# Reciprocity of the thermal influence matrix: a laser and a modulator heater on one chip

## Problem

A model InP chip is a slab of width $W$ = 400 µm, length $L$ = 500 µm and thickness $t$ = 100 µm. Two stripes on its top face run the full length:

- block 1, a laser, of width $w_1$ = 20 µm, centred at $x_1$ = 120 µm from one side;
- block 2, a modulator heater, of width $w_2$ = 60 µm, centred at $x_2$ = 260 µm.

The heater turns all its electrical power into heat. The laser turns an unknown fraction $\eta$ into heat, and the rest leaves the chip as light. Heat enters uniformly over each stripe. The bottom face loses heat to a sink with a fixed coefficient $h$, and all other faces are adiabatic.

Let $\theta_{ij}$ be the steady mean rise of block $i$ above the sink when block $j$ alone is driven with electrical power $P_j$. The readings are made for the exercise:

| Driven block | Electrical power (mW) | Rise of laser (K) | Rise of modulator (K) |
|---|---|---|---|
| laser | $P_1$ = 200 | $\theta_{11}$ = 9.02 | $\theta_{21}$ = 3.61 |
| heater | $P_2$ = 100 | $\theta_{12}$ = 2.42 | $\theta_{22}$ = 4.86 |

Each rise has an independent error of standard deviation $\sigma$ = 0.02 K. Powers and sizes are taken as free of error.

Find $\eta$, the conductivity $k$ and $h$, with their errors, and test the model.

## Reciprocity

Premises, wider than the slab needs:

- The body is bounded, connected and may be layered. Its conductivity tensor $\mathsf K(\mathbf r)$ is symmetric and positive definite.
- An internal contact is either perfect or carries the flux $g[\theta]$, where $[\theta]$ is the jump of the rise $\theta$ and $g>0$.
- The outer surface loses the flux $h\theta$, with $h\ge0$ everywhere and $h>0$ on some area.
- $\mathsf K$, $g$ and $h$ do not depend on temperature or power.
- The blocks are all volumes or all patches of the outer surface. The mean over block $i$ is $\langle\cdot\rangle_i$.

Let $u_j$ be the rise per watt of heat spread uniformly in block $j$. By linearity, heat inputs $Q_j$ give $\theta=\sum_jQ_ju_j$, so

$$\langle\theta\rangle_i=\sum_jR_{ij}Q_j,\qquad R_{ij}=\langle u_j\rangle_i .$$

For a block of volume $V_j$, $-\nabla\cdot(\mathsf K\nabla u_j)$ equals $1/V_j$ inside it and zero outside. For a patch of area $A_j$, the influx $1/A_j$ enters the boundary condition instead. Multiply the equation by a function $v$, smooth in each layer and continuous across perfect contacts, and integrate by parts layer by layer. In both cases

$$a(u_j,v)=\langle v\rangle_j, \tag{1}$$

$$a(u,v)=\int\nabla v\cdot\mathsf K\nabla u\,dV+\int_{\rm contacts}g[u][v]\,dS+\int_{\rm surface}huv\,dS .$$

The form $a$ is symmetric because $\mathsf K$ is. Put $v=u_i$ in (1), then exchange $i$ and $j$:

$$R_{ji}=a(u_j,u_i)=a(u_i,u_j)=R_{ij}. \tag{2}$$

No equality of block sizes or shapes was used. The proof needs the heating and the averaging of a block to have the same weight.

**Positive definiteness.** From (2),

$$\sum_{ij}Q_iR_{ij}Q_j=a(\theta,\theta)\ge0 .$$

If this vanishes, $\theta$ is constant in each layer, has no jumps and is zero on the cooled area. The body is connected, so $\theta=0$. Then (1) gives $\sum_jQ_j\langle v\rangle_j=0$ for every $v$. For disjoint blocks, choose $v$ as a small bump about an inner point of block $j$, vanishing on the others. This gives $Q_j=0$ for each $j$. Hence $R$ is positive definite for disjoint blocks.

## Step 1: the heat fraction

The heat inputs are $Q_1=\eta P_1$ and $Q_2=P_2$, so

$$\theta_{i1}=\eta P_1R_{i1},\qquad \theta_{i2}=P_2R_{i2}.$$

The cross responses per electrical watt differ: $\theta_{21}/P_1$ = 18.05 K/W and $\theta_{12}/P_2$ = 24.20 K/W. By (2) their ratio is the heat fraction:

$$\eta=\frac{\theta_{21}P_2}{\theta_{12}P_1}=0.746. \tag{3}$$

This step uses neither the geometry nor $k$ nor $h$, and holds for any layered chip that meets the premises.

The matrix follows: $R_{11}$ = 60.5 K/W, $R_{22}$ = 48.6 K/W and $R_{12}=R_{21}$ = 24.2 K/W.

Positive definiteness requires $R_{11}R_{22}>R_{12}^2$. The powers and $\eta$ cancel from this condition:

$$\frac{R_{11}R_{22}}{R_{12}^2}=\frac{\theta_{11}\theta_{22}}{\theta_{12}\theta_{21}}>1 .$$

The readings give 5.02 and meet it.

## Step 2: conductivity and cooling

Take the slab as homogeneous and isotropic. Let $x$ run across the width, and let $\zeta$ be the depth divided by $t$. Define

$$B=\frac{ht}{k},\qquad \lambda_n=\frac{n\pi}{W},\qquad \mu_n=\lambda_nt .$$

The adiabatic sides select cosines. The top flux per watt in stripe $j$ is

$$\frac1{WL}\Big(1+2\sum_{n\ge1}c_{jn}\cos\lambda_nx\Big),\qquad c_{jn}=\langle\cos\lambda_nx\rangle_j=\cos(\lambda_nx_j)\,\frac{\sin(\lambda_nw_j/2)}{\lambda_nw_j/2}.$$

A flux $q_n\cos\lambda_nx$ raises the temperature by $(q_nt/k)\,U_n(\zeta)\cos\lambda_nx$, where

$$U_n''=\mu_n^2U_n,\qquad -U_n'(0)=1,\qquad -U_n'(1)=BU_n(1).$$

The solutions are $U_0=1-\zeta+1/B$ and, for $n\ge1$,

$$U_n=\frac{\mu_n\cosh[\mu_n(1-\zeta)]+B\sinh[\mu_n(1-\zeta)]}{\mu_nD_n},\qquad D_n=\mu_n\sinh\mu_n+B\cosh\mu_n .$$

Average the rise at $\zeta=0$ over stripe $i$:

$$R_{ij}=\frac{F_{ij}(B)}{kL},\qquad F_{ij}=\frac tW\left[1+\frac1B+2\sum_{n\ge1}\frac{c_{in}c_{jn}}{\mu_n}\,\frac{\mu_n+B\tanh\mu_n}{\mu_n\tanh\mu_n+B}\right]. \tag{4}$$

This is symmetric in $i$ and $j$ although $w_1\ne w_2$, as (2) demands.

The factor $1/(kL)$ cancels in the ratio of the two readings of the heater run:

$$\frac{F_{12}(B)}{F_{22}(B)}=\frac{\theta_{12}}{\theta_{22}}=0.498. \tag{5}$$

A root search between $B=1/10$ and $B=1$ gives $B$ = 0.297. Then $k=F_{22}/(LR_{22})$ = 68.4 W/(m K) and $h=Bk/t$ = 20.3 W/(cm² K).

The peak of $u_1$ at the narrow laser is higher and sharper than that of $u_2$ at the wide heater, yet each curve has the same mean over the other stripe, $R_{12}=R_{21}$ = 24.2 K/W, as (2) demands. The curves are the rises per watt of heat across the top face, summed from the cosine series with the fitted $B$ = 0.297 and $k$ = 68.4 W/(m K).

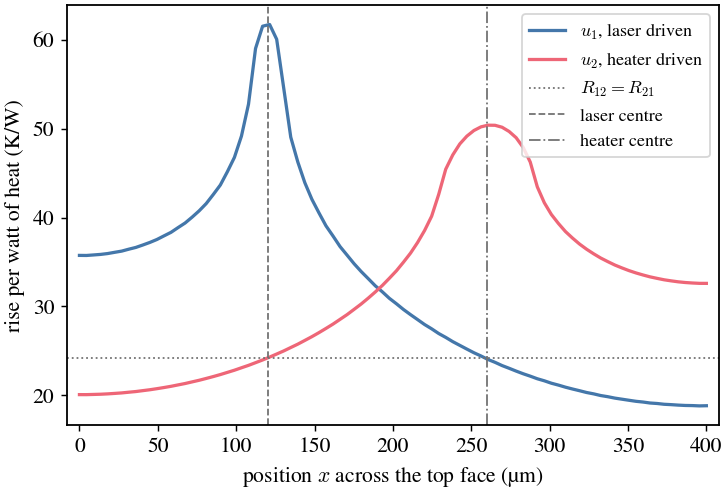

**Truncation.** The sums stop at $N$ = 200. The last fraction in (4) is at most $\coth\mu_n$, and $|c_{jn}|\le2/(\lambda_nw_j)$. With $\sum_{n>N}n^{-3}<1/(2N^2)$, the omitted part of $F_{ij}$ is at most

$$\frac{4W^2\coth\mu_N}{\pi^3w_iw_jN^2}.$$

For each of the three entries this is at most 0.063 % of $F_{ij}$, below the relative error of every reading.

## Step 3: errors

Work to first order in the relative errors $e_{ij}=\delta\theta_{ij}/\theta_{ij}$. Their standard deviations are $\epsilon_{ij}=\sigma/\theta_{ij}$. From (3),

$$\delta\ln\eta=e_{21}-e_{12}. \tag{6}$$

Define the sensitivities $s_{ij}=-\,d\ln F_{ij}/d\ln B$. Since $\partial U_n(0)/\partial B=-1/D_n^2$,

$$s_{ij}=\frac{tB}{WF_{ij}}\left[\frac1{B^2}+2\sum_{n\ge1}\frac{c_{in}c_{jn}}{D_n^2}\right].$$

At the root, $s_{11}$ = 0.432, $s_{22}$ = 0.524 and $s_{12}$ = 0.976. Varying (4) for the two readings of the heater run gives

$$e_{12}=-\delta\ln k-s_{12}\,\delta\ln B,\qquad e_{22}=-\delta\ln k-s_{22}\,\delta\ln B .$$

The difference $\Delta=s_{12}-s_{22}$ = 0.453 is not zero, so the root of (5) is isolated and the pair can be solved. With $\delta\ln h=\delta\ln k+\delta\ln B$,

$$\delta\ln B=\frac{e_{22}-e_{12}}{\Delta},\qquad \delta\ln k=\frac{s_{22}e_{12}-s_{12}e_{22}}{\Delta},\qquad \delta\ln h=\frac{(s_{22}-1)e_{12}+(1-s_{12})e_{22}}{\Delta}. \tag{7}$$

The relative error of $B$ scales as $1/\Delta$: separating $k$ from $h$ requires the self and cross responses to depend differently on $B$. Independent errors add in quadrature in (6) and (7). For the model chip:

| Parameter | Value | Standard deviation | Relative (%) |
|---|---|---|---|
| $\eta$ | 0.746 | 0.007 | 0.99 |
| $k$ in W/(m K) | 68.4 | 0.9 | 1.3 |
| $h$ in W/(cm² K) | 20.33 | 0.18 | 0.87 |

The estimates of $k$ and $h$ share two readings, so

$$\operatorname{cov}(\ln k,\ln h)=-\frac{s_{22}(1-s_{22})\epsilon_{12}^2+s_{12}(1-s_{12})\epsilon_{22}^2}{\Delta^2}.$$

The correlation coefficient is −0.75. An overestimate of $k$ tends to come with an underestimate of $h$.

## Step 4: test with the fourth reading

The reading $\theta_{11}$ entered none of the three parameters. Equation (4) predicts $R_{11}$ = 60.1 K/W, against 60.5 K/W from Step 1. Define the residual as the logarithm of their ratio:

$$r=\ln\frac{\theta_{11}\theta_{12}}{\theta_{21}P_2}-\ln\frac{F_{11}}{kL}.$$

By (7), the second logarithm varies by $e_{22}+p\,(e_{22}-e_{12})$, where $p=(s_{22}-s_{11})/\Delta$ = 0.203. Thus

$$\delta r=e_{11}-e_{21}+(1+p)(e_{12}-e_{22}). \tag{8}$$

The residual is $r$ = 0.62 % and its standard deviation is 1.3 %. The model fits the fourth reading within one standard deviation.

**Calibration errors.** Let the thermometer of block $i$ have a small relative gain error $\gamma_i$, so that $e_{i1}=e_{i2}=\gamma_i$. Equations (6) and (8) give

$$\delta\ln\eta=\gamma_2-\gamma_1,\qquad \delta r=(2+p)(\gamma_1-\gamma_2).$$

Unequal gains bias $\eta$ and show in the residual. A common gain error $\gamma$ leaves $\eta$ and $r$ unchanged, while (7) gives $\delta\ln k=\delta\ln h=-\gamma$. The residual therefore cannot detect it.